# How fast does the stress-recovery ripple die out in the reaction-diffusion model?

In the reaction-diffusion model of bias-temperature instability, stress breaks Si–H bonds at the interface and the released hydrogen diffuses away. With the stress off, hydrogen returns and repassivates the bonds. Take atomic hydrogen and a square-wave stress of period $T$ that is on for half of each period. Let the interface switch instantaneously between equilibrium (stress on) and a perfect sink (stress off).

How large is the peak-to-peak ripple of the threshold shift, relative to the mean shift, at a time $t\gg T$? Do the upper and lower envelopes depend on the frequency? What are the numbers for a 1 Hz stress observed after 1000 s?

---

## Answer

The relative ripple tends to 0.90 $\sqrt{T/t}$, and both envelopes approach one $t^{1/4}$ curve that does not contain the frequency. To show this, I reduce the model to one integral equation, work out how its kernel acts on powers of time and on periodic signals, and match orders in $\sqrt{T/t}$.

### 1. Premises and notation

Let $N(t)$ be the number of interface traps per area, $C(x,t)$ the concentration of hydrogen atoms at distance $x$ from the interface, and $C_s(t)=C(0,t)$. Define

$$\theta=\frac tT,\qquad \varepsilon=\sqrt{\frac Tt}.$$

The switching function $s(\theta)$ has period 1, with $s=1$ for $0\le\theta<1/2$ and $s=0$ for $1/2\le\theta<1$. Angle brackets denote the average over one period in $\theta$.

**Premise 1 (transport).** Neutral hydrogen atoms diffuse in the half-space $x>0$ with a constant coefficient $D$, without trapping or dimerisation:

$$\frac{\partial C}{\partial t}=D\frac{\partial^2C}{\partial x^2},\qquad C(x,0)=0,\qquad C(\infty,t)=0 .$$

**Premise 2 (conservation).** There are no traps at $t=0$. Each broken bond releases one atom and each repassivation consumes one, so

$$N(t)=\int_0^\infty C(x,t)\,dx .$$

**Premise 3 (fast reaction, no saturation).** With $N_b$ bonds per area and rate constants $k_F$ and $k_R$, the interface obeys

$$\frac{dN}{dt}=k_F\,s\,(N_b-N)-k_R\,N\,C_s .$$

Assume $N\ll N_b$, divide by $k_R$, and let both rate constants become large at fixed $K=k_FN_b/k_R$. The left side drops out, leaving

$$N(t)\,C_s(t)=K\,s(t/T). \tag{1}$$

This is the instantaneous switching: $C_s=K/N$ under stress and $C_s=0$ during recovery.

**Premise 4 (shift).** Each trap carries the same fixed charge in both phases. The threshold shift is then proportional to $N$, and ratios of shifts equal ratios of $N$.

A fifth premise, on the form of the long-time expansion, is stated in section 6.

### 2. One equation for the trap density

Take the Laplace transform in time, with variable $z$, and mark transforms by a hat. The diffusion equation becomes $z\hat C=D\,\partial_x^2\hat C$, and the solution that vanishes at infinity is

$$\hat C(x,z)=\hat C_s(z)\,e^{-x\sqrt{z/D}} .$$

Integrating over $x$ gives $\hat N=\sqrt{D/z}\;\hat C_s$. Since $z^{-1/2}$ is the transform of $(\pi t)^{-1/2}$, the convolution theorem gives $N=\sqrt D\,J[C_s]$, where $J$ is the linear operator

$$J[y](t)=\frac1{\sqrt\pi}\int_0^t\frac{y(\tau)}{\sqrt{t-\tau}}\,d\tau .$$

Inserting (1) closes the problem:

$$N=K\sqrt D\;J\!\left[\frac sN\right]. \tag{2}$$

### 3. Powers of time and constant stress

For $\mu>-1$, the substitution $\tau=tu$ turns $J[\tau^\mu]$ into Euler's beta integral:

$$J[\tau^\mu]=\frac{t^{\mu+1/2}}{\sqrt\pi}\int_0^1\frac{u^\mu\,du}{\sqrt{1-u}}=\frac{\Gamma(\mu+1)}{\Gamma(\mu+3/2)}\,t^{\mu+1/2}.$$

Using $\Gamma(1/4)=4\Gamma(5/4)$, the two cases needed are

$$J[\tau^{-1/4}]=g\,t^{1/4},\qquad J[\tau^{-3/4}]=\frac4g\,t^{-1/4},\qquad g=\frac{\Gamma(3/4)}{\Gamma(5/4)}, \tag{3}$$

with $g$ = 1.352.

For constant stress, put $s=1$ and try $N=At^n$ in (2). The exponents agree if $n=1/2-n$, so $n=1/4$. The prefactors agree if $A^2=gK\sqrt D$. Hence

$$N_{\rm dc}(t)=\sqrt{gK}\,(Dt)^{1/4}. \tag{4}$$

### 4. A periodic signal with a slowly falling amplitude

Let $v(\theta)$ be bounded, with period 1 and zero mean. Its integral over any interval is bounded in magnitude by a constant $M$, because whole periods contribute nothing. For a non-negative monotonic weight $h$, the second mean value theorem then gives

$$\left|\int h(\tau)\,v(\tau/T)\,d\tau\right|\le M\,T\,h_{\max}, \tag{5}$$

where $h_{\max}$ is the largest value of $h$ on the interval of integration.

Define the response to a signal that has been running since the infinite past,

$$P_v(\theta)=\frac1{\sqrt\pi}\int_0^\infty\frac{v(\theta-u)}{\sqrt u}\,du . \tag{6}$$

By (5), the tail of this integral converges uniformly in $\theta$. Thus $P_v$ is continuous, has period 1 and has zero mean.

**Claim.** For $0<\nu<1$ and $t\ge2T$,

$$J[\tau^{-\nu}v(\tau/T)]=t^{-\nu}\sqrt T\,P_v(\theta)+O\!\left(T^{1-\nu}t^{-1/2}\right). \tag{7}$$

**Proof.** Put $u=(t-\tau)/T$ in (6). The left side of (7) minus the first term on the right is then $\pi^{-1/2}$ times

$$\int_0^t h(\tau)\,v(\tau/T)\,d\tau-t^{-\nu}\int_{-\infty}^0\frac{v(\tau/T)}{\sqrt{t-\tau}}\,d\tau,\qquad h(\tau)=\frac{\tau^{-\nu}-t^{-\nu}}{\sqrt{t-\tau}} .$$

The weight $h$ is the product of $\sqrt{t-\tau}$ and $(\tau^{-\nu}-t^{-\nu})/(t-\tau)$. Both factors are positive and decrease with $\tau$, the second because $\tau^{-\nu}$ is convex. There are three pieces to bound:

- On $0<\tau<T$ we have $h\le\tau^{-\nu}\sqrt{2/t}$, so this piece is $O(T^{1-\nu}t^{-1/2})$.
- On $T<\tau<t$, (5) gives the bound $MT\,h(T)$, which is of the same order.
- For the term with $\tau<0$, (5) gives $MT\,t^{-\nu-1/2}$, which is smaller than $MT^{1-\nu}t^{-1/2}$.

Their sum proves (7).

### 5. The response to the square wave

Write $s=1/2+w$. The zero-mean part has the Fourier series

$$w(\theta)=\frac2\pi\sum_{n\ \rm odd}\frac{\sin 2\pi n\theta}{n},$$

where $n$ runs over the positive odd integers. The Fresnel integral

$$\frac1{\sqrt\pi}\int_0^\infty \frac{e^{-i\omega u}}{\sqrt u}\,du=\frac{e^{-i\pi/4}}{\sqrt\omega}\qquad(\omega>0)$$

shows that (6) divides the $n$th harmonic by $\sqrt{2\pi n}$ and delays its phase by $\pi/4$. Writing $P$ for $P_w$, we obtain the absolutely convergent series

$$P(\theta)=\frac{\sqrt2}{\pi^{3/2}}\sum_{n\ \rm odd}\frac{\sin(2\pi n\theta-\pi/4)}{n^{3/2}} . \tag{8}$$

To locate the extremes, regard $w$ as a train of unit steps, upward at integer $\theta$ and downward at half-integer $\theta$. An upward step at $\theta_j$ contributes $2\sqrt{(\theta-\theta_j)/\pi}$ to the response, with slope $[\pi(\theta-\theta_j)]^{-1/2}$. Summing the slopes of all past steps gives, during stress,

$$P'(\theta)=\frac1{\sqrt\pi}\sum_{k=0}^\infty\frac{(-1)^k}{\sqrt{\theta+k/2}},\qquad 0<\theta<\tfrac12 .$$

The terms alternate, decrease in magnitude and start with a positive one, so $P'>0$ throughout the stress phase. Equation (8) gives $P(\theta+1/2)=-P(\theta)$, so $P$ falls throughout recovery. The minimum is therefore at $\theta=0$ and the maximum at $\theta=1/2$.

Define

$$\lambda(p)=\sum_{n\ \rm odd}n^{-p}=(1-2^{-p})\,\zeta(p),$$

with $\zeta$ the Riemann zeta function. Evaluating (8) at the two switching instants gives

$$P(\tfrac12)=-P(0)=\frac{\lambda(3/2)}{\pi^{3/2}}, \tag{9}$$

so the peak-to-peak swing of $P$ is 0.6066.

The mean shift will also involve $m=\langle sP\rangle$, which equals $\langle wP\rangle$ because $\langle P\rangle=0$. Different harmonics are orthogonal, and each harmonic contributes the product of its two amplitudes times $\tfrac12\cos(\pi/4)$:

$$m=\sum_{n\ \rm odd}\frac{2}{\pi n}\cdot\frac{\sqrt2}{\pi^{3/2}n^{3/2}}\cdot\frac1{2\sqrt2}=\frac{\lambda(5/2)}{\pi^{5/2}} . \tag{10}$$

Its value is $m$ = 0.06313.

### 6. Matching orders in the nonlinear equation

If $N$ grows as $t^{1/4}$, the on-phase concentration $K/N$ falls as $t^{-1/4}$. By (3), the constant part of $s$ then produces a term proportional to $t^{1/4}$. By (7), the oscillating part produces one proportional to $\sqrt T\,t^{-1/4}$. Their ratio is of order $\varepsilon$, which sets the form of the expansion.

**Premise 5 (long-time form).** For $t\gg T$ the solution has the expansion

$$N=a\,t^{1/4}\left[1+\varepsilon f(\theta)+o(\varepsilon)\right], \tag{11}$$

where $a$ is a positive constant, $f$ is bounded with period 1, and the remainder is uniform in $\theta$.

Substitution into (2) now determines $a$ and $f$. Expand $1/N$ to first order, and split both $s$ and $sf$ into a mean and a zero-mean part:

$$\frac sN=\frac{t^{-1/4}}a\Big[\tfrac12+w-\varepsilon\langle sf\rangle-\varepsilon\big(sf-\langle sf\rangle\big)+o(\varepsilon)\Big].$$

Inside the integral $J$, the factor $\varepsilon$ reads $\sqrt{T/\tau}$. Leaving aside the common factor $1/a$, the five terms contribute as follows.

1. The constant $1/2$ gives $\tfrac12 g\,t^{1/4}$, by (3).
2. The square wave $w$ gives $t^{1/4}[\varepsilon P(\theta)+O(\varepsilon^{3/2})]$, by (7) with $\nu=1/4$.
3. The term in $\langle sf\rangle$ gives $-\sqrt T\,\langle sf\rangle(4/g)\,t^{-1/4}=-t^{1/4}\varepsilon\,(4/g)\langle sf\rangle$, by (3).
4. The zero-mean term gives $t^{1/4}[O(\varepsilon^2)+O(\varepsilon^{3/2})]$, by (7) with $\nu=3/4$.
5. The remainder is $o(\tau^{-3/4})$ at late times, so by (3) that part gives $t^{1/4}o(\varepsilon)$. It is integrable over any fixed initial interval, since the first stress phase follows (4). That interval therefore adds a term of order $t^{-1/2}$, which is $t^{1/4}O(\varepsilon^{3/2})$.

Collect these terms in (2) and divide by $a\,t^{1/4}$:

$$1+\varepsilon f=\frac{K\sqrt D}{a^2}\left[\frac g2+\varepsilon\left(P-\frac4g\langle sf\rangle\right)\right]+o(\varepsilon).$$

**Order $\varepsilon^0$.** We need $a^2=gK\sqrt D/2$. The leading curve is thus

$$N_\infty(t)\equiv a\,t^{1/4}=\sqrt{\frac{gK}2}\,(Dt)^{1/4}=\frac{N_{\rm dc}(t)}{\sqrt2}. \tag{12}$$

**Order $\varepsilon^1$.** With $K\sqrt D/a^2=2/g$,

$$f(\theta)=\frac2g\,P(\theta)+b,\qquad b=-\frac8{g^2}\langle sf\rangle . \tag{13}$$

Multiplying the first relation by $s$ and averaging gives $\langle sf\rangle=2m/g+b/2$. The second relation becomes $b=-16m/g^3-4b/g^2$, with the solution

$$b=-\frac{16\,m}{g\,(g^2+4)} . \tag{14}$$

Its value is $b$ = −0.128. It is negative because $m>0$: the ripple raises the average of $N$ during stress above the cycle mean, which by (1) lowers the hydrogen concentration at the interface.

### 7. Ripple and envelopes

Within one cycle, $t^{1/4}$ changes by a fraction $T/(4t)=\varepsilon^2/4$, so it counts as constant at first order in $\varepsilon$. Since $\langle P\rangle=0$, the cycle mean is

$$\bar N=N_\infty\,[1+b\,\varepsilon+o(\varepsilon)].$$

The ripple $\Delta N$ is the value at the end of a stress phase minus the value at the end of the following recovery phase. From (9), (11) and (13),

$$\Delta N=N_\infty\left[\frac2g\cdot\frac{2\lambda(3/2)}{\pi^{3/2}}\,\varepsilon+o(\varepsilon)\right].$$

Divide by $\bar N$ and use $4\lambda(3/2)=(4-\sqrt2)\,\zeta(3/2)$. Under premises 1 to 5, as $t/T\to\infty$,

$$\boxed{\;\frac{\Delta N}{\bar N}\simeq R\,\sqrt{\frac Tt},\qquad R=\frac{(4-\sqrt2)\,\zeta(3/2)\,\Gamma(5/4)}{\pi^{3/2}\,\Gamma(3/4)}\;} \tag{15}$$

with $R$ = 0.8973. Both $K$ and $D$ have cancelled. The factor $t^{-1/2}$ has two equal sources: the absolute ripple $\Delta N\simeq R\,a\sqrt T\,t^{-1/4}$ falls with the on-phase concentration, while the mean grows as $t^{1/4}$.

The upper and lower envelopes, through the ends of the stress and recovery phases, are

$$N_\pm=N_\infty\left[1+\left(b\pm\frac R2\right)\sqrt{\frac Tt}+o(\varepsilon)\right]. \tag{16}$$

The coefficient is 0.320 for the upper envelope and −0.577 for the lower. The period does not occur in $N_\infty$, and the terms that contain it vanish as $t/T\to\infty$. **Both envelopes therefore become independent of frequency**, approaching $1/\sqrt2$ times the constant-stress shift at the same elapsed time.

### 8. Numbers for 1 Hz after 1000 s

Here $T$ = 1.0 s and $\varepsilon$ = 0.0316. Equation (15) gives a peak-to-peak ripple of **2.8 percent** of the mean shift.

To put this on a voltage scale, assume as a parameter of the model that constant stress would produce a shift of magnitude 30 mV in the same time. To first order in $\varepsilon$, equations (12), (14) and (16) give:

| Quantity | Fraction of the constant-stress shift | Model shift (mV) |
|---|---|---|
| Upper envelope | 0.714 | 21.4 |
| Frequency-independent limit | 0.707 | 21.2 |
| Cycle mean | 0.704 | 21.1 |
| Lower envelope | 0.694 | 20.8 |

The model's ripple is 0.60 mV peak to peak. The upper envelope lies 1.0 percent above the frequency-independent limit, and the lower envelope lies 1.8 percent below it.

The gap between the envelopes closes as $t^{-1/2}$ around the same limit, $1/\sqrt2$, whatever the frequency. The plot shows the first-order envelopes (16) as fractions of the constant-stress shift against time, for the 1 Hz stress with its cycle mean and for a 10 Hz stress, whose gap is narrower at any given time. Because $b<0$, the mean approaches the limit from below, and the lower envelope lies farther from the limit than the upper one.

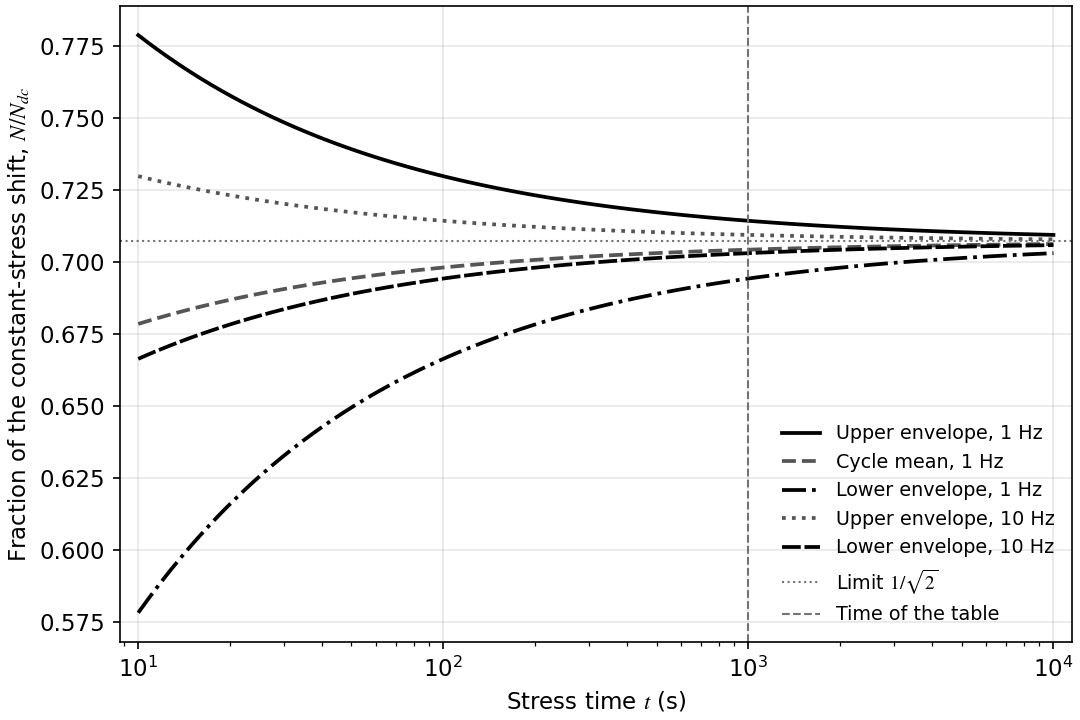

